Student: The Kohn–Sham loop takes one density in and gives another out. Why should that lower any energy, let alone converge?

Lecturer: We shall prove both for a regularised and damped loop. Here are the premises. N electrons live on M sites, with a finite-dimensional state space and the Hamiltonian H + Σ vⱼnⱼ, where H is Hermitian and nⱼ counts the electrons on site j. Densities and potentials are real vectors with M components, with the Euclidean product ⟨·,·⟩ and norm ‖·‖.

Define F(σ) as the minimum of Tr ΓH over the density matrices Γ with Tr Γnⱼ = σⱼ, and as +∞ if there is no such Γ. The density matrices form a compact convex set and the traces are linear in Γ. Hence F is convex and lower semicontinuous, and it is finite on a compact convex set, the physical densities. Minimising first at fixed density gives the ground-state energy

E(v) = min over σ of [F(σ) + ⟨v,σ⟩].   (1)

The minimisers are the ground-state densities, mixtures of degenerate ground states included. A noninteracting reference system with the same N and M defines F⁰ and E⁰ in the same way. Physical densities of either system have nonnegative entries that sum to N, so any two of them are at most D = √2·N apart.

Student: But the Kohn–Sham potential needs the gradient of F, and F becomes infinite as soon as I change the particle number. There is no gradient.

Lecturer: So we fix ε > 0 and use the Moreau–Yosida regularisation

F_ε(ρ) = min over σ of [F(σ) + ‖ρ − σ‖²/(2ε)].   (2)

It is finite for every real vector ρ. We call ρ a quasidensity, since it need be neither nonnegative nor normalised. The bracket is lower semicontinuous and strictly convex on a compact convex set, so it has a unique minimiser p(ρ). Put w(ρ) = (ρ − p(ρ))/ε, so that ρ = p + εw.

Compare p with p + λ(σ − p), where σ is physical and 0 < λ ≤ 1. The minimality of p and the convexity of F give

0 ≤ λ[F(σ) − F(p)] − λ⟨w, σ − p⟩ + λ²‖σ − p‖²/(2ε).

Divide by λ and let λ → 0:

F(σ) ≥ F(p) + ⟨w, σ − p⟩ for all σ.   (3)

By (1), this says that p is a ground-state density of the potential −w.

Student: That takes me from a quasidensity to a potential. The loop also has to go the other way.

Lecturer: Let σ be a ground-state density of v and set ρ = σ − εv. For a trial density η, the bracket in (2) expands to

F(η) + ⟨v, η − σ⟩ + ‖η − σ‖²/(2ε) + ε‖v‖²/2.

The first two terms together are minimal at η = σ by (1), and so is the third. Therefore

p(σ − εv) = σ and w(σ − εv) = −v.   (4)

Student: You still haven't shown that F_ε has a gradient.

Lecturer: We enclose it between two bounds. Using p(ρ) as the trial density at ρ + h gives F_ε(ρ + h) ≤ F_ε(ρ) + ⟨w,h⟩ + ‖h‖²/(2ε).

For the lower bound, expand ‖z − εw‖² ≥ 0 to get ‖z‖²/(2ε) ≥ ⟨w,z⟩ − ε‖w‖²/2. Take z = ρ + h − σ and add (3). The terms in σ cancel on the right, leaving F(p) + ε‖w‖²/2 + ⟨w,h⟩, which is F_ε(ρ) + ⟨w,h⟩. Minimising the left side over σ completes the pair:

0 ≤ F_ε(ρ + h) − F_ε(ρ) − ⟨w,h⟩ ≤ ‖h‖²/(2ε).   (5)

Thus F_ε is differentiable, with ∇F_ε = w.

Next take two quasidensities, and let δρ, δp and δw denote the differences of ρ, p and w between them. Write (3) at each point with the other point's p as σ, and add. The values of F cancel, leaving ⟨δw, δp⟩ ≥ 0. Since δρ = δp + εδw,

⟨δw, δρ⟩ ≥ ε‖δw‖².   (6)

This property of the gradient is called cocoercivity. Statements (2) to (6) hold for the reference system too, with F⁰_ε, p⁰ and w⁰.

Student: You have changed the functional, though. Why should its minimum tell me about my electrons?

Lecturer: For the external potential v_ext, define the regularised energy and its gradient, the residual:

G(ρ) = F_ε(ρ) + ⟨v_ext, ρ⟩,   g = w(ρ) + v_ext.

Insert ρ = p + εw and complete the square:

G(ρ) = F(p) + ⟨v_ext, p⟩ + ε‖g‖²/2 − ε‖v_ext‖²/2.   (7)

By (1), G is at least G_min = E(v_ext) − ε‖v_ext‖²/2. If σ_gs is a ground-state density of v_ext, then (4) shows that this value is reached at ρ_gs = σ_gs − εv_ext, which we call a ground-state quasidensity. Conversely, G = G_min forces g = 0. And g = 0 means w = −v_ext, so that p is a ground-state density by (3) and ρ = p − εv_ext. The minimisers of G are therefore the ground-state quasidensities, and known shifts recover the physical energy and density at any ε.

The residual also bounds the energy error. With σ = σ_gs, (3) gives

F(p) + ⟨v_ext, p⟩ − E(v_ext) ≤ ⟨g, p − σ_gs⟩ ≤ D‖g‖,

where the last step is the Cauchy–Schwarz inequality. Together with (7),

0 ≤ G(ρ) − G_min ≤ D‖g‖ + ε‖g‖²/2.   (8)

Student: Then what is the loop?

Lecturer: Start from any ρ₀, and take as a premise that both gradients can be evaluated. At ρᵢ compute the residual g. If it vanishes, we have a minimiser and stop. Otherwise form

v_KS = v_ext + ∇F_ε(ρᵢ) − ∇F⁰_ε(ρᵢ).   (9)

Find any ground-state density σ′ of the reference system in v_KS; one exists because the state space is finite-dimensional. The output quasidensity is ρ′ = σ′ − εv_KS, and the search direction is d = ρ′ − ρᵢ.

Student: That output solves a noninteracting problem. I see no reason why it should point downhill for the interacting energy.

Lecturer: Apply (4) to the reference system: ∇F⁰_ε(ρ′) = −v_KS. Then (9) rearranges to

g = v_KS + ∇F⁰_ε(ρᵢ) = ∇F⁰_ε(ρᵢ) − ∇F⁰_ε(ρ′).

The interacting residual is thus a difference of two reference gradients. Use (6) for the reference system, with δw = g and δρ = ρᵢ − ρ′:

⟨g, ρ′ − ρᵢ⟩ ≤ −ε‖g‖².   (10)

This is the descent estimate. Its left side is the slope of G along d, which is strictly negative for g ≠ 0. In particular, d ≠ 0.

Student: A negative slope at the start says nothing about the far end. The full step could overshoot.

Lecturer: That is why we damp it, taking ρᵢ₊₁ = ρᵢ + td. The upper bound in (5) gives

G(ρᵢ + td) ≤ G(ρᵢ) + t⟨g,d⟩ + t²‖d‖²/(2ε).   (11)

The derivative of this parabola, ⟨g,d⟩ + t‖d‖²/ε, vanishes at t = τ, where the parabola lies below G(ρᵢ) by an amount Δ:

τ = −ε⟨g,d⟩/‖d‖²,   Δ = ε⟨g,d⟩²/(2‖d‖²).   (12)

Both are positive by (10). Moreover, ε‖g‖² ≤ −⟨g,d⟩ ≤ ‖g‖‖d‖ gives ε‖g‖ ≤ ‖d‖, and so τ ≤ ε‖g‖/‖d‖ ≤ 1. The new point lies on the segment from input to output.

By optimal damping we mean either taking t = τ or minimising G itself over 0 ≤ t ≤ 1. The second choice does at least as well as the first, so in both cases

G(ρᵢ) − G(ρᵢ₊₁) ≥ Δ ≥ ε³‖g‖⁴/(2‖d‖²) > 0.   (13)

The energy decreases strictly at every step with g ≠ 0.

Student: A decreasing sequence can stall above the minimum. If ‖d‖ grows, your guaranteed drop can shrink to nothing while g stays large.

Lecturer: So we must bound d. Write ρᵢ = p⁰(ρᵢ) + εw⁰(ρᵢ), subtract it from ρ′ = σ′ − εv_KS, and use v_KS + w⁰(ρᵢ) = g:

d = σ′ − p⁰(ρᵢ) − εg.

Both σ′ and p⁰(ρᵢ) are physical densities, so ‖d‖ ≤ D + ε‖g‖. Writing gᵢ for the residual at step i, we obtain from (13)

G(ρᵢ) − G(ρᵢ₊₁) ≥ φ(‖gᵢ‖), with φ(z) = ε³z⁴/[2(D + εz)²].   (14)

Suppose the loop never stops, and sum over i. The left side telescopes, so Σ φ(‖gᵢ‖) ≤ G(ρ₀) − G_min, and the terms tend to zero. Now φ(0) = 0, and the derivative ε³z³(2D + εz)/(D + εz)³ is positive for z > 0. If ‖gᵢ‖ exceeded some positive number infinitely often, the sum would diverge. Hence gᵢ → 0, and (8) gives G(ρᵢ) → G_min.

Student: Converging energies are not converging densities. What if the ground state is degenerate?

Lecturer: The densities pᵢ = p(ρᵢ) lie in a compact set, so every subsequence has a further subsequence that converges, say to η. By (7), F(pᵢ) + ⟨v_ext, pᵢ⟩ → E(v_ext). Lower semicontinuity gives F(η) + ⟨v_ext, η⟩ ≤ E(v_ext), so η is a ground-state density. No subsequence can therefore stay a fixed distance away from the set of ground-state densities. Finally,

ρᵢ = pᵢ − εv_ext + εgᵢ,

and the last term tends to zero.

We have proved the following. In finite dimension, for every ε > 0 and every start, the optimally damped loop either stops at a ground-state quasidensity, or lowers G strictly towards G_min while the distance of ρᵢ from the set of ground-state quasidensities tends to zero. If the ground-state density is unique, as it is for a nondegenerate ground state, then

ρᵢ → σ_gs − εv_ext,   p(ρᵢ) → σ_gs,   G(ρᵢ) + ε‖v_ext‖²/2 → E(v_ext).   (15)

Student: Show me a case in which I can check every quantity.

Lecturer: Take two electrons on a model quantum ring of four sites, without magnetic flux. The hopping element between neighbours is −J, with J > 0 as the unit of energy, so ε is in units of 1/J. Assume a hard-core repulsion that removes doubly occupied sites from the state space. The reference system has no such restriction.

Use the orthonormal vectors e₀ = (1, 1, 1, 1)/2 and e₁ = (1, −1, 1, −1)/2, and write v = ae₀ + be₁ and ρ = xe₀ + ye₁. In the basis of electron positions, the off-diagonal elements are nonpositive and the hops connect all configurations. By the Perron–Frobenius theorem, the lowest spatial wave function is unique and positive. It is therefore symmetric under exchange, which makes the ground state a nondegenerate singlet, and it shares the symmetries of the potential.

Call its value α when both electrons are on odd sites, γ when both are on even sites, and β otherwise. Counting the allowed hops gives

(a + b)α − 4β = Eα,
aβ − α − γ = Eβ,
(a − b)γ − 4β = Eγ.

The determinant vanishes when (E − a)[(E − a)² − b² − 8] = 0. In the reference system both electrons occupy the lowest orbital. Its amplitudes on odd and even sites obey a 2 × 2 problem with diagonal elements (a ± b)/2 and off-diagonal element −2, so its energy is a/2 − √(4 + b²/4). Both ground-state energies thus have the form

a − √(K + b²), with K = 8 for E and K = 16 for E⁰.

By symmetry the ground-state density lies in the plane of e₀ and e₁. By the Hellmann–Feynman theorem its components are (1, −b/√(K + b²)).

Student: And the regularised gradients?

Lecturer: Equation (4) gives w = ((x − 1)/ε, s), where s solves

s/√(K + s²) + εs = y.

The left side increases strictly from −∞ to +∞, so there is one root. Both gradients lie in the plane, and the loop stays in it. Equations (1) to (3) give F_ε = E(−w) + ⟨w,ρ⟩ − ε‖w‖²/2, which here reads

F_ε = (x − 1)²/(2ε) + sy − √(K + s²) − εs²/2.

Assume wells of depth 2 J on the odd sites and zero potential on the even sites, so that a = b = −2, and assume ε = 0.5/J. Start from the uniform density, (x, y) = (1, 0), and take t = τ. With "drop" standing for G(ρᵢ) − G(ρᵢ₊₁), and energies in units of J, the model gives:

i | G − G_min | ‖g‖ | ⟨g,d⟩ | −ε‖g‖² | τ | drop | Δ
0 | 2.64 | 2.83 | −4.89 | −4 | 0.791 | 2.46 | 1.94
1 | 0.175 | 0.730 | −0.334 | −0.267 | 0.784 | 0.164 | 0.131
2 | 0.0108 | 0.182 | −0.0208 | −0.0165 | 0.782 | 0.0101 | 0.00814

In every row ⟨g,d⟩ lies below −ε‖g‖², in accord with (10). The damping τ lies between 0 and 1, and the drop exceeds Δ, in accord with (13). After three steps (x, y) = (1.9902, 1.5499), while the ground-state quasidensity is (2.0000, 1.5774).

The parabola (11) touches the energy at t = 0 and stays above it all the way to t = 1, as the plot of both along the first step shows for a = b = −2 and ε = 0.5/J. At its lowest point, τ = 0.791, it guarantees a drop of Δ = 1.94 J, while G actually falls by 2.46 J. This one step leaves G only 0.175 J above its value at the limit, the ground-state quasidensity.

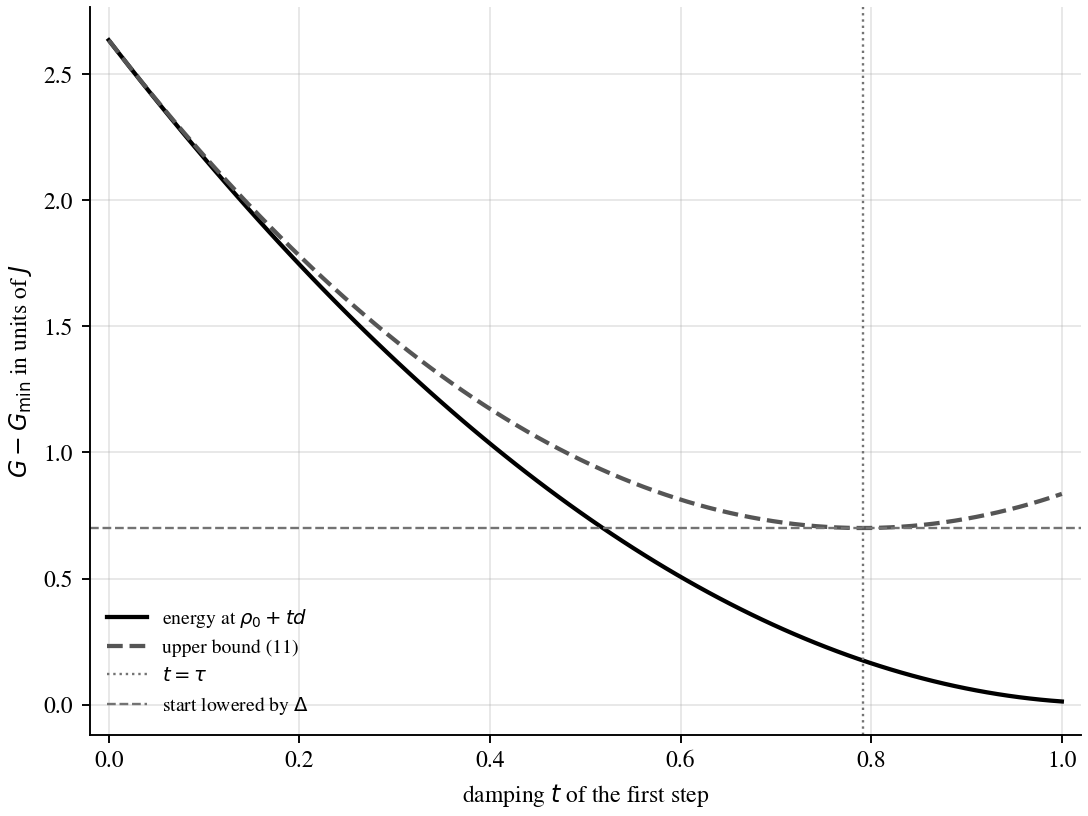

Student: The entries of that limit sum to 2x = 4, and the ring holds two electrons.

Lecturer: It is a quasidensity, so we undo the shift as in (15). The physical density p(ρ₃) sums to 2 and puts 0.7848 electrons on each odd site, against 0.7887 in the ground state. The energy G(ρ₃) + ε‖v_ext‖²/2 is -5.463463 J, against the ground-state energy a − √(8 + b²) = -5.464102 J.